## Dissociation of a homonuclear diatomic gas

For the reaction $\mathrm{X_2 \rightleftharpoons 2X}$ between ideal gases, the equilibrium constant is defined with the standard pressure $p_0$ as

$$K=\frac{(p_\mathrm{X}/p_0)^2}{p_{\mathrm{X}_2}/p_0}=\frac{p_\mathrm{X}^2}{p_{\mathrm{X}_2}\,p_0}.\tag{1}$$

**Premises.** The gases are dilute enough for Boltzmann statistics. The molecule is a rigid rotor and a harmonic oscillator with characteristic temperatures $\theta_\mathrm{rot}$ and $\theta_\mathrm{vib}$, and $T\gg\theta_\mathrm{rot}$. Its electronic ground term is assumed to be $^3\Sigma$, with three spin states taken as degenerate, so $g_{\mathrm{X}_2}=$ 3. Higher electronic terms of atom and molecule are left out. The atom has mass $m$ and a $^3P$ term with levels $J=2,1,0$. The level $J=2$ is taken as the lowest, and the other two lie $k\theta_1$ and $k\theta_0$ above it. The electronic factor of the atom is therefore a sum over levels,

$$g_\mathrm{X}=5+3e^{-\theta_1/T}+e^{-\theta_0/T}.\tag{2}$$

The dissociation energy $D_0$ runs from the molecular level with vibrational and rotor quantum numbers $v=0$, $\ell=0$ to two separate atoms with $J=2$. This molecular level serves as the energy zero even if nuclear exchange symmetry forbids $\ell=0$.

**Data.** The numerical case is a model of O₂ at 3500 K and $p_0=$ 1 bar, with $m=$ 16 amu. The assumed parameters are $\theta_\mathrm{rot}=$ 2 K, $\theta_\mathrm{vib}=$ 2300 K, $D_0=$ 5 eV, $\theta_1=$ 230 K and $\theta_0=$ 330 K, together with the term structure stated above. Equation (2) then gives $g_\mathrm{X}=$ 8.72. All results below belong to this model.

### A wrong attempt

**This attempt contains an error, and its final answer is wrong.**

A gas of $N_i$ identical particles has the partition function $q_i^{N_i}/N_i!$, so its chemical potential is $\mu_i=-kT\ln(q_i/N_i)$. The condition $\mu_{\mathrm{X}_2}=2\mu_\mathrm{X}$ gives $N_\mathrm{X}^2/N_{\mathrm{X}_2}=q_\mathrm{X}^2/q_{\mathrm{X}_2}$. With $p_i=N_ikT/V$, equation (1) becomes

$$K=\frac{kT}{p_0V}\,\frac{q_\mathrm{X}^2}{q_{\mathrm{X}_2}}.\tag{3}$$

With each separate atom at energy $D_0/2$, the single-particle functions are

$$q_\mathrm{X}=V\left(\frac{2\pi mkT}{h^2}\right)^{3/2}g_\mathrm{X}\,e^{-D_0/2kT},\tag{4}$$

$$q_{\mathrm{X}_2}=V\left(\frac{4\pi mkT}{h^2}\right)^{3/2}g_{\mathrm{X}_2}\,\frac{z_\mathrm{rot}}{1-e^{-\theta_\mathrm{vib}/T}}.\tag{5}$$

The attempt sums over all rotor levels and replaces the sum by an integral:

$$z_\mathrm{rot}=\sum_{\ell=0}^{\infty}(2\ell+1)\,e^{-\ell(\ell+1)\theta_\mathrm{rot}/T}\approx\frac{T}{\theta_\mathrm{rot}}.\tag{6}$$

The translational factors combine to $(\pi mkT/h^2)^{3/2}$, and the attempt ends with

$$K_\mathrm{wrong}=\frac{kT}{p_0}\left(\frac{\pi mkT}{h^2}\right)^{3/2}\frac{g_\mathrm{X}^2}{g_{\mathrm{X}_2}}\,\frac{\theta_\mathrm{rot}}{T}\left(1-e^{-\theta_\mathrm{vib}/T}\right)e^{-D_0/kT}.\tag{7}$$

For the model this gives the wrong value $K_\mathrm{wrong}=$ 0.187.

### The symptom

Let half of the atoms carry a label $a$ and half a label $b$. The label is a thought device that changes neither mass nor energy. In the classical limit of translation and rotation, it cannot change the total pressure of molecules that coexists with a given pressure $p_\mathrm{X}$ of atoms.

The attempt assigns the same rotational factor $T/\theta_\mathrm{rot}$ to $aa$, $bb$ and $ab$ molecules. All three therefore have the same constant $K_\mathrm{wrong}$. With $p_a=p_b=p_\mathrm{X}/2$, the total molecular pressure is

$$p_{aa}+p_{bb}+p_{ab}=\frac{p_a^2+p_b^2+p_ap_b}{K_\mathrm{wrong}\,p_0}=\frac34\,\frac{p_\mathrm{X}^2}{K_\mathrm{wrong}\,p_0}.$$

Without labels the same attempt gives $p_\mathrm{X}^2/(K_\mathrm{wrong}\,p_0)$. Labelling has removed a quarter of the molecules, which contradicts the premise that the label has no effect.

### The faulty line

The fault is equation (6). It is right for $ab$, whose nuclei are distinguishable, but it overcounts the states of a molecule with identical nuclei. Exchange of identical nuclei must multiply the total wavefunction by $+1$ for bosons or $-1$ for fermions. The orbital part of a $\Sigma$ state has a definite sign under this exchange, and the rotor function contributes $(-1)^\ell$. A nuclear spin state of given exchange symmetry can therefore occur with even $\ell$ or with odd $\ell$, but not with both.

### The mended derivation

Each parity class contains every second rotor level. For $T\gg\theta_\mathrm{rot}$ its sum becomes half of the integral:

$$\sum_{\ell\ \mathrm{even}}(2\ell+1)e^{-\ell(\ell+1)\theta_\mathrm{rot}/T}\approx\sum_{\ell\ \mathrm{odd}}(2\ell+1)e^{-\ell(\ell+1)\theta_\mathrm{rot}/T}\approx\frac12\int_0^\infty(2\ell+1)e^{-\ell(\ell+1)\theta_\mathrm{rot}/T}\,d\ell=\frac{T}{2\theta_\mathrm{rot}}.\tag{8}$$

In the model, direct summation gives 875.2 for even $\ell$ and 875.2 for odd $\ell$, while $T/2\theta_\mathrm{rot}=$ 875.0.

Two nuclei of spin $I$ have $(2I+1)(I+1)$ symmetric and $(2I+1)I$ antisymmetric spin states. Each set multiplies one of the two sums in (8), so the combined nuclear and rotational factor is

$$\left[(2I+1)(I+1)+(2I+1)I\right]\frac{T}{2\theta_\mathrm{rot}}=(2I+1)^2\,\frac{T}{2\theta_\mathrm{rot}}.\tag{9}$$

Each free atom carries a factor $2I+1$, so $q_\mathrm{X}^2$ also contains $(2I+1)^2$. The nuclear spin factors cancel in (3). Counting them for the atoms alone would multiply $K$ by $(2I+1)^2$, and counting them for the molecule alone would divide $K$ by it. With the factor omitted on both sides, (6) is replaced by

$$z_\mathrm{rot}=\frac{T}{2\theta_\mathrm{rot}},\tag{10}$$

where the 2 is the symmetry number. Inserting (4), (5) and (10) into (3) gives

$$\boxed{K=\frac{kT}{p_0}\left(\frac{\pi mkT}{h^2}\right)^{3/2}\frac{g_\mathrm{X}^2}{g_{\mathrm{X}_2}}\,\frac{2\theta_\mathrm{rot}}{T}\left(1-e^{-\theta_\mathrm{vib}/T}\right)e^{-D_0/kT}}\tag{11}$$

The contradiction is now gone. The molecules $aa$ and $bb$ have the constant $K$, while $ab$ keeps the rotational factor $T/\theta_\mathrm{rot}$ and has the constant $K/2$. For any division of the atoms between the labels,

$$p_{aa}+p_{bb}+p_{ab}=\frac{p_a^2+p_b^2+2p_ap_b}{Kp_0}=\frac{(p_a+p_b)^2}{Kp_0}=\frac{p_\mathrm{X}^2}{Kp_0}.$$

### The size of the error

Equations (7) and (11) give $K=2K_\mathrm{wrong}$. The standard reaction Gibbs energy $\Delta G^\circ=-RT\ln K$ is therefore too high by $RT\ln2$ in the attempt.

To find the composition, start from pure $\mathrm{X_2}$ and let a fraction $\alpha$ of the molecules dissociate at total pressure $p$. The mole fractions are $2\alpha/(1+\alpha)$ for X and $(1-\alpha)/(1+\alpha)$ for $\mathrm{X_2}$. Equation (1) then gives

$$K=\frac{4\alpha^2}{1-\alpha^2}\,\frac{p}{p_0},\qquad \alpha=\sqrt{\frac{K}{K+4p/p_0}}.\tag{12}$$

For the model at 3500 K and $p=p_0$:

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| $K$ | 0.187 | 0.375 |
| $\Delta G^\circ$ in kJ/mol | 48.7 | 28.6 |
| $\alpha$ | 0.212 | 0.293 |

The attempt makes $\Delta G^\circ$ too high by 20.2 kJ/mol and $\alpha$ too low by 27.7 percent of its mended value. If $D_0$ were inferred from the mended $K$ by means of the faulty formula (7), it would come out too low by $kT\ln2=$ 0.209 eV.

The wrong attempt puts the dissociation at too high a temperature: its curve runs below the mended one, and the two draw together only where almost none or almost all of the molecules are dissociated. Plotted is $\alpha$ from (12) against temperature, with $K$ from (7) and from (11), at $p=p_0=$ 1 bar and with the other model parameters held fixed. The vertical line marks the 3500 K of the table.

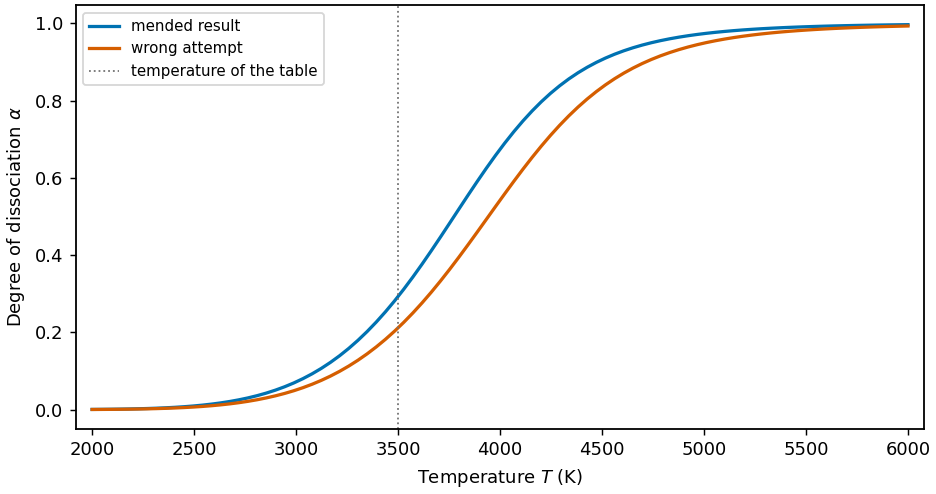

